# Infinite-frequency, long-wavelength kernel of the electron gas at the density of aluminium

## Result

Consider a nonrelativistic, spin-unpolarised electron gas of density $n$ on a rigid neutralising background, in the thermodynamic limit, with a homogeneous and isotropic ground state. The electron mass is $m$, and $e^2$ is the squared elementary charge divided by $4\pi$ times the vacuum permittivity, so that $v_q=4\pi e^2/q^2$. The exchange-correlation kernel is defined by the Dyson equation

$$\chi=\chi_0+\chi_0\,(v_q+f_{xc})\,\chi,\qquad\text{or}\qquad f_{xc}(q,\omega)=\frac1{\chi_0}-\frac1{\chi}-v_q, \tag{1}$$

where $\chi$ and $\chi_0$ are the density responses of the interacting and noninteracting gases at the same density. Let $\omega\to\infty$ along the imaginary axis first, and then $q\to0$. The kernel tends to

$$f_\infty=-\frac45\,n^{2/3}\frac{d}{dn}\!\left[\frac{\varepsilon_{xc}}{n^{2/3}}\right]+6\,n^{1/3}\frac{d}{dn}\!\left[\frac{\varepsilon_{xc}}{n^{1/3}}\right], \tag{2}$$

where $\varepsilon_{xc}(n)$ is the exchange-correlation energy per particle. With correlation omitted,

$$f_\infty^{x}=\frac35 f_0^{x}=-\frac{3\pi e^2}{5k_F^2},\qquad k_F=(3\pi^2n)^{1/3}. \tag{3}$$

Here $f_0$ is the static limit, with $\omega\to0$ taken before $q\to0$. The compressibility sum rule gives it as $f_0=d^2(n\varepsilon_{xc})/dn^2$.

## Problem

Model the conduction electrons of aluminium as such a gas with $r_s=2.07$, where $n=3/[4\pi(r_sa_0)^3]$. Write $\varepsilon_{xc}=\varepsilon_x+\varepsilon_c$, with

$$\varepsilon_x=-\frac{3e^2k_F}{4\pi},\qquad \varepsilon_c=-A\ln\!\left(1+\frac{B}{r_s}\right).$$

The form of $\varepsilon_c$ and its parameters $A=0.7$ eV and $B=10$ are assumed, so results that include correlation belong to this model. The constants are $a_0=0.5292$ Å, $e^2=14.40$ eV Å and $\hbar^2/m=7.620$ eV Å².

(a) Derive (2) and (3).

(b) Evaluate $f_\infty$ and $f_0$, without and with correlation.

(c) Find how much the kernel changes the $q^2$ term in the mean-square frequency of the density excitations, weighted by oscillator strength.

## Solution

### (a) Derivation

**The kernel in terms of moments.** Take $N$ electrons in a periodic box of volume $V$, with $\mathbf q\neq0$ along $z$ and $\rho=\sum_j e^{iqz_j}$. Let $\hbar\omega_s$ be the excitation energy of the state $|s\rangle$. By inversion symmetry $\rho$ and $\rho^\dagger$ have the same spectral weights, and

$$\chi(q,\omega)=\frac{2}{\hbar V}\sum_s\frac{\omega_s|\langle s|\rho|0\rangle|^2}{\omega^2-\omega_s^2},\qquad M_k=\frac{2}{\hbar V}\sum_s\omega_s^k\,|\langle s|\rho|0\rangle|^2 .$$

Provided the moment $M_3$ is finite, expansion at large imaginary $\omega$ gives

$$\chi=\frac{M_1}{\omega^2}+\frac{M_3}{\omega^4}+o(\omega^{-4}),\qquad \frac1\chi=\frac{\omega^2}{M_1}-\frac{M_3}{M_1^2}+o(1). \tag{4}$$

Inserting a complete set of states shows that the moments are ground-state averages of double commutators:

$$M_1=\frac{\langle[\rho^\dagger,D]\rangle}{\hbar^2V},\qquad M_3=\frac{\langle[D^\dagger,[H,D]]\rangle}{\hbar^4V},\qquad D=[H,\rho].$$

The Hamiltonian is $H=T+U$, with kinetic energy $T$ and interaction $U=\frac12\sum_{i\ne j}w(\mathbf r_i-\mathbf r_j)$. The pair potential $w$ has Fourier components $v_k$ for $\mathbf k\ne0$; the background removes $\mathbf k=0$. Since $U$ commutes with $\rho$,

$$D=\sum_j e^{iqz_j}\Delta(p_{jz}),\qquad \Delta(p)=\frac{\hbar q}{m}\left(p+\frac{\hbar q}{2}\right).$$

Each electron contributes $\Delta(p)-\Delta(p-\hbar q)=\hbar^2q^2/m$ to $[\rho^\dagger,D]$, so $M_1=nq^2/m$ with or without interaction. The $\omega^2$ terms of (4) therefore cancel in (1), leaving

$$f_{xc}(q,\infty)=\frac{M_3-M_3^{0}}{M_1^2}-v_q, \tag{5}$$

where $M_3^0$ belongs to the noninteracting gas.

**Kinetic part of the third moment.** Each electron contributes to $[D^\dagger,[T,D]]$ the amount

$$\Delta(p)^3-\Delta(p-\hbar q)^3=\frac{\hbar^4q^4}{m^3}\left(3p^2+\frac{\hbar^2q^2}{4}\right).$$

Isotropy gives $\langle p_z^2\rangle=2mt/3$, where $t$ is the kinetic energy per particle. Hence

$$M_3^T=\frac{nq^2}{m}\left(\frac{2tq^2}{m}+\frac{\hbar^2q^4}{4m^2}\right). \tag{6}$$

The moment $M_3^0$ is (6) with $t$ replaced by $t_0=3\hbar^2k_F^2/(10m)$. The difference $t_c=t-t_0$ is the kinetic correlation energy.

**Interaction part.** A commutator of $D$ or $D^\dagger$ with a function of the positions differentiates that function once. With $\partial_j=\partial/\partial z_j$ and $z_{ij}=z_i-z_j$,

$$[D^\dagger,[U,D]]=\frac{\hbar^4q^2}{m^2}\sum_{l,j}e^{-iqz_l}\partial_l\!\left(e^{iqz_j}\partial_jU\right)=\frac{\hbar^4q^2}{m^2}\sum_{i\ne j}(1-\cos qz_{ij})\,\partial_z^2w(\mathbf r_i-\mathbf r_j).$$

The derivative of the exponential drops out because translation invariance makes $\sum_j\partial_jU=0$. Averaging with the pair distribution function $g(r)$ gives

$$M_3^U=\frac{n^2q^2}{m^2}\int d^3r\;g(r)\,(1-\cos qz)\,\partial_z^2w. \tag{7}$$

The third-moment sum rule is $M_3=M_3^T+M_3^U$. Write $g=1+(g-1)$. The first part contributes $q^2v_q$ to the integral in (7) and cancels $-v_q$ in (5). In the second part, $w\to e^2/r$ in the thermodynamic limit, so

$$f_{xc}(q,\infty)=\frac{2t_c}{n}+\int d^3r\,[g(r)-1]\,\frac{1-\cos qz}{q^2}\,\partial_z^2\frac{e^2}{r}. \tag{8}$$

**Long-wavelength limit.** The factor $(1-\cos qz)/q^2$ is bounded by $z^2/2$ and tends to it as $q\to0$. It also removes the delta function in $\partial_z^2(1/r)$ at the origin. Provided $\int d^3r\,|g-1|/r$ is finite, the limit may be taken under the integral. With $\mu=z/r$,

$$z^2\,\partial_z^2\frac1r=\frac{3\mu^4-\mu^2}{r},\qquad \frac12\int_{-1}^{1}(3\mu^4-\mu^2)\,d\mu=\frac4{15}.$$

The interaction energy per particle is $u=\frac n2\int d^3r\,(g-1)\,e^2/r$, so (8) becomes

$$f_\infty=\frac1n\left(2t_c+\frac4{15}u\right). \tag{9}$$

**Virial theorem.** At fixed $N$, measure lengths in units of $r_sa_0$. Then $T$ scales as $n^{2/3}$ and $U$ as $n^{1/3}$, and the Hellmann–Feynman theorem gives $3n\,d(t+u)/dn=2t+u$. Subtracting $3n\,dt_0/dn=2t_0$ and using $\varepsilon_{xc}=t_c+u$ yields $3n\,d\varepsilon_{xc}/dn=2t_c+u$. The last two relations have the solution

$$t_c=3n\frac{d\varepsilon_{xc}}{dn}-\varepsilon_{xc}=3n^{4/3}\frac{d}{dn}\!\left[\frac{\varepsilon_{xc}}{n^{1/3}}\right],\qquad u=2\varepsilon_{xc}-3n\frac{d\varepsilon_{xc}}{dn}=-3n^{5/3}\frac{d}{dn}\!\left[\frac{\varepsilon_{xc}}{n^{2/3}}\right]. \tag{10}$$

Substitution in (9) proves (2).

**Exchange.** For $\varepsilon_{xc}=\varepsilon_x\propto n^{1/3}$, equation (10) gives $t_c=0$ and $u=\varepsilon_x$. Thus $f_\infty^x=4\varepsilon_x/(15n)$, while the compressibility sum rule gives $f_0^x=4\varepsilon_x/(9n)$. Since $\varepsilon_x/n=-9\pi e^2/(4k_F^2)$, the static value is $f_0^x=-\pi e^2/k_F^2$, and (3) follows.

### (b) Numerical values

The data give

- $n=0.1816$ Å⁻³ and $k_F=1.752$ Å⁻¹,
- $\varepsilon_x=-6.023$ eV and $\varepsilon_c=-1.234$ eV.

Use $n\,d/dn=-(r_s/3)\,d/dr_s$ and define $y=B/(r_s+B)=0.8285$. Then $r_s\,d\varepsilon_c/dr_s=Ay$ and $r_s^2\,d^2\varepsilon_c/dr_s^2=-Ay(2-y)$. Equation (10) gives

$$t_c=-\varepsilon_c-Ay=0.654\ \text{eV},\qquad u=\varepsilon_x+2\varepsilon_c+Ay=-7.911\ \text{eV}.$$

By (9),

$$nf_\infty=1.309\ \text{eV}-2.110\ \text{eV}=-0.801\ \text{eV}.$$

The static limit is

$$nf_0=\frac19\left(r_s^2\frac{d^2\varepsilon_{xc}}{dr_s^2}-2r_s\frac{d\varepsilon_{xc}}{dr_s}\right)=\frac49\varepsilon_x-\frac{Ay(4-y)}{9}=-2.881\ \text{eV}.$$

Division by $n$ gives the kernels, which have the dimension of energy times volume:

| Energy used | $f_\infty$ (eV Å³) | $f_0$ (eV Å³) | $f_\infty/f_0$ |
|---|---|---|---|
| $\varepsilon_x$ | -8.84 | -14.74 | 3/5 |
| $\varepsilon_x+\varepsilon_c$ | -4.41 | -15.86 | 0.278 |

Correlation raises $nf_\infty$ by 1.309 eV through the kinetic energy and lowers it by 0.504 eV through the interaction energy. The kinetic term is the larger, so correlation reduces the magnitude of $f_\infty$ in this model, to 0.499 times its exchange value. Because $f_\infty\ne f_0$, a frequency-independent kernel cannot satisfy both the third-moment and the compressibility sum rule of the model.

The gap between the two limits is wider with correlation than without at every density shown, mostly because $f_\infty$ falls in magnitude while $f_0$ grows only slightly. Both are plotted against $r_s$ in units of $f_0^x=-\pi e^2/k_F^2$, with the assumed $A=0.7$ eV and $B=10$ held fixed. At high density they approach the exchange values 3/5 and 1, whereas at the density of aluminium $f_\infty/f_0^x=0.299$ and $f_0/f_0^x=1.08$.

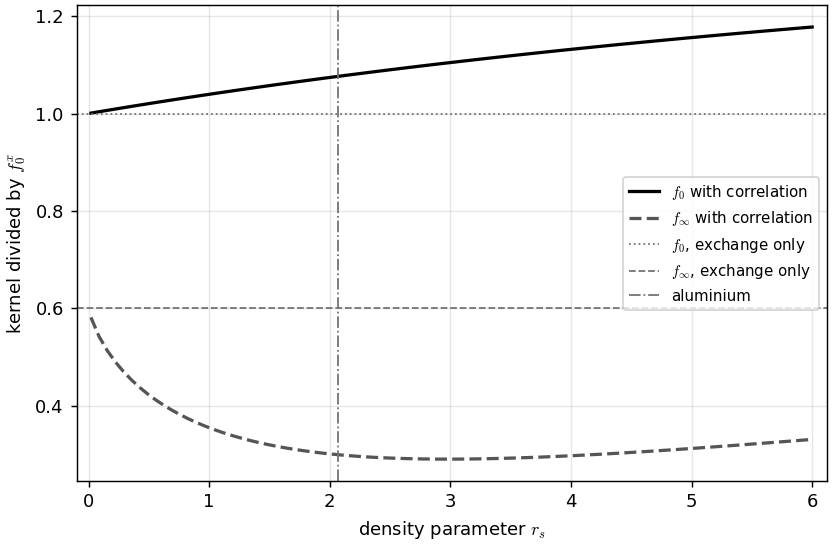

### (c) Mean-square frequency

The oscillator strength of the state $|s\rangle$ is proportional to $\omega_s|\langle s|\rho|0\rangle|^2$, so the weighted mean of $\omega_s^2$ is $M_3/M_1$. Solving (5) for $M_3$ and taking $M_3^0$ from (6) gives

$$\frac{M_3}{M_1}=\omega_p^2+\frac{q^2}{m}\,(2t_0+nf_\infty)+o(q^2),\qquad \omega_p^2=\frac{4\pi ne^2}{m}.$$

Here $\hbar\omega_p=15.8$ eV, independent of the kernel, and $2t_0=14.03$ eV. With exchange and the model correlation, $2t_0+nf_\infty=13.23$ eV. The kernel thus lowers the $q^2$ coefficient by 5.7 % from its value for $f_{xc}=0$, compared with 11.4 % when correlation is omitted.